Orbital reduction factor and spin-orbit constant of a t₂g shell: a wrong attempt and its repair

The first attempt in these notes, which ends in k = N², is wrong. I set out the model, make the attempt, and then find and mend the faulty line.

Model and conventions

I model the Ru³⁺ site of RuCl₃ as a regular RuCl₆ octahedron with a low-spin t₂g⁵ configuration. The metal is at the origin and the ligands lie on the axes. Angular momenta are in units of ħ, and the spin g factor is taken as 2.

Let p_x(+z) be the real, normalised p orbital pointing along +x on the ligand at +z, and likewise for the others. The ligand partners of d_xz and d_yz are

χ_xz = ½[p_z(+x) − p_z(−x) + p_x(+z) − p_x(−z)],
χ_yz = ½[p_z(+y) − p_z(−y) + p_y(+z) − p_y(−z)],

and χ_xy follows by cyclic permutation. I set all integrals between different ligands to zero, so each χ is normalised. The group overlap G = ⟨d|χ⟩ of matching partners is kept, with phases such that 0 < G < 1. The antibonding orbitals, with λ > 0, are

ψ = N(d − λχ),   N⁻² = 1 − 2λG + λ².   (1)

The orbital angular momentum l is taken about the metal. With l_z = −i(x∂/∂y − y∂/∂x),

l_z d_xz = i d_yz,   l_z d_yz = −i d_xz.   (2)

The spin-orbit operator is h·s with h = Σ_A ξ_A(r_A) l_A, where r_A and l_A refer to nucleus A. As a premise I keep the one-centre integrals of h and set the others to zero. The radial averages of ξ are ζ_d for the metal d orbital and ζ_p for the ligand p orbital, both positive.

The Stevens factor k and the molecular spin-orbit constant ζ are defined by

⟨ψ_yz|l_z|ψ_xz⟩ = ik,   ⟨ψ_yz|h_z|ψ_xz⟩ = iζ.   (3)

Cubic symmetry supplies the other components. In the basis (ψ_yz, ψ_xz, ψ_xy) this gives l = −kL and h = −ζL, where L stands for the angular momentum matrices of a p shell in the basis (x, y, z).

I work to first order within this shell, with no mixing of other configurations. With j = L + s, the operator −ζL·s puts a j = 3/2 quartet at −ζ/2 and a j = 1/2 doublet at +ζ. Five electrons fill the quartet and leave one in the doublet, and promoting an electron from quartet to doublet costs Δ = 3ζ/2. Within the doublet the projection theorem gives L → 4j/3 and s → −j/3, so l + 2s → −(4k + 2)j/3. The magnitude of the g factor and the gap are therefore

g = (4k + 2)/3,   Δ = 3ζ/2.   (4)

For numbers I assume λ = 0.6, G = 0.1, ζ_d = 150 meV and ζ_p = 75 meV. All values below belong to this model and are not data for RuCl₃.

The wrong attempt

I argue that the angular momentum belongs to the d electron, and that the ligand part of ψ takes up weight without contributing any. I therefore strike χ from the matrix element:

⟨ψ_yz|l_z|ψ_xz⟩ = N²⟨d_yz|l_z|d_xz⟩ = iN².   (W, wrong)

Treating h_z in the same way, I get

k = N²,   ζ = N²ζ_d.   (wrong)

With the assumed parameters this gives k = 0.806 and ζ = 121 meV, and then g = 1.742 and Δ = 181 meV from (4). Both k and ζ come out below their free-ion values of 1 and ζ_d, so these numbers do not yet expose the mistake.

The symptom

At weak mixing, (1) gives N² = 1 + 2λG + O(λ²). My supposed reduction factor exceeds 1 for 0 < λ < 2G. At λ = G it is 1/(1 − G²) = 1.010.

I can show that the linear term is impossible. Write χ = Gd + χ′, where χ′ is orthogonal to the d orbitals. Then

ψ = N(1 − λG)d − Nλχ′.

By (2), l_z maps the pair d_xz, d_yz into itself. Since l_z is Hermitian, it has no matrix element between that pair and χ′. The d part therefore contributes to k its weight,

N²(1 − λG)² = 1 − N²λ²(1 − G²),

and the χ′ part contributes a term with the prefactor N²λ². Hence 1 − k has no term linear in λ, whereas (W) gives k the slope 2G at λ = 0.

The opposite limit gives a second warning. As λ → ∞, ψ becomes −χ and (W) predicts k → 0 and ζ → 0. But χ_xz contains p_x(+z) and χ_yz contains p_y(+z). These two orbitals sit on one atom and turn into each other under rotation about z, so l_z connects them.

The faulty line

The fault is the first equality in (W). Inserting (1) into (3) produces four terms:

ik = N²[⟨d_yz|l_z|d_xz⟩ − λ⟨d_yz|l_z|χ_xz⟩ − λ⟨χ_yz|l_z|d_xz⟩ + λ²⟨χ_yz|l_z|χ_xz⟩].   (5)

I kept the first and dropped three, while keeping their counterparts −2λG and λ² in the normalisation. The missing cross terms cause the false slope at small λ. The missing ligand term causes the false limit at large λ.

The mended derivation

The first term in (5) is i, by (2).

For the cross terms I let l_z act on the d function. Directly, ⟨χ_yz|l_z|d_xz⟩ = i⟨χ_yz|d_yz⟩ = iG. By Hermiticity, ⟨d_yz|l_z|χ_xz⟩ = ⟨−i d_xz|χ_xz⟩ = iG.

For the last term I go through the ligands. Those at ±x occur in χ_xz but not in χ_yz, and those at ±y occur in χ_yz but not in χ_xz. They enter through integrals between different ligands, which are zero in the model. The ligands at ±z occur in both functions. They lie on the rotation axis, so l_z about the metal equals l_z about their own nuclei, and

l_z p_x(±z) = i p_y(±z).

Each of these two ligands carries a product of coefficients equal to ¼, so

⟨χ_yz|l_z|χ_xz⟩ = 2 × ¼ × i = i/2.   (6)

Equation (5) now reads k = N²(1 − 2λG + λ²/2). By (1) the bracket equals N⁻² − λ²/2, and therefore

k = 1 − N²λ²/2.   (7)

This has no linear term in λ, lies below 1 for every λ > 0, and tends to ½ as λ → ∞, in agreement with (6). Both symptoms are gone.

For h_z the expansion has the same four terms. The metal term is iζ_d. The cross terms are two-centre integrals of h and vanish by the premise made above. In the ligand term each of the two axial atoms contributes iζ_p/4. Thus

ζ = N²(ζ_d + λ²ζ_p/2).   (8)

Equation (7) rests on cubic symmetry, the orbitals (1) and vanishing integrals between ligands. Equation (8) needs the one-centre premise as well.

Size of the error

Subtracting the wrong results from the mended ones gives

k − N² = N²(λ²/2 − 2λG) = N²λ(λ − 4G)/2,
ζ − N²ζ_d = N²λ²ζ_p/2.

For the RuCl₆ model the ligand term adds 0.145 to k and the cross terms remove 0.0968, a net change of 0.048. The comparison is:

k: wrong 0.806, mended 0.855; too low by 5.7%.
g: wrong 1.742, mended 1.806; too low by 3.6%.
ζ: wrong 121 meV, mended 132 meV; too low by 8.3%.
Δ: wrong 181 meV, mended 198 meV; too low by 16.3 meV.

Measured on the reduction 1 − k itself, the slip multiplies the true value by

(1 − N²)/(1 − k) = 2 − 4G/λ,

which is 1.33 here and tends to 2 as G → 0.

The two omissions in k have opposite signs. The wrong k is too high for λ < 4G and too low for λ > 4G. At λ = 4G they cancel and both formulas give 0.926 for the assumed overlap, so a numerical check of k at that point would have let the slip through. The wrong ζ has no such cancellation. It falls short by the fraction λ²ζ_p/(2ζ_d + λ²ζ_p), which is independent of G and positive for every λ > 0.

The wrong k = N² is compared with the mended k of (7) in the figure, both as functions of λ at the assumed overlap G = 0.1. The mended curve leaves 1 with zero slope and stays below it, whereas the wrong one first rises above 1 and returns to it at λ = 2G. The curves cross at λ = 4G, where k = 0.926, and beyond that point the wrong one falls increasingly short.

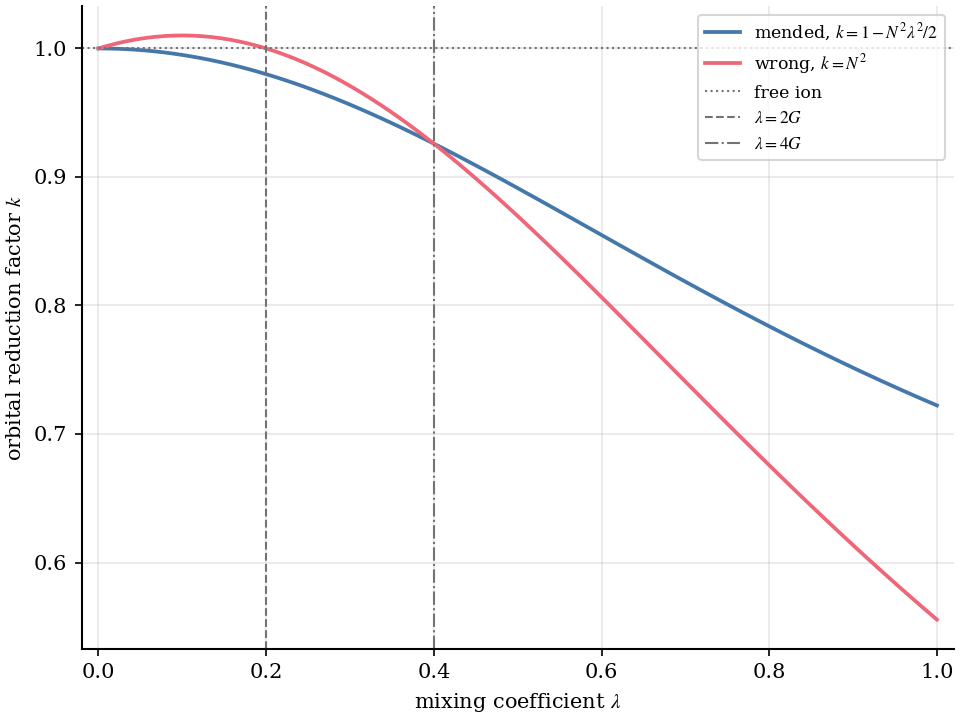

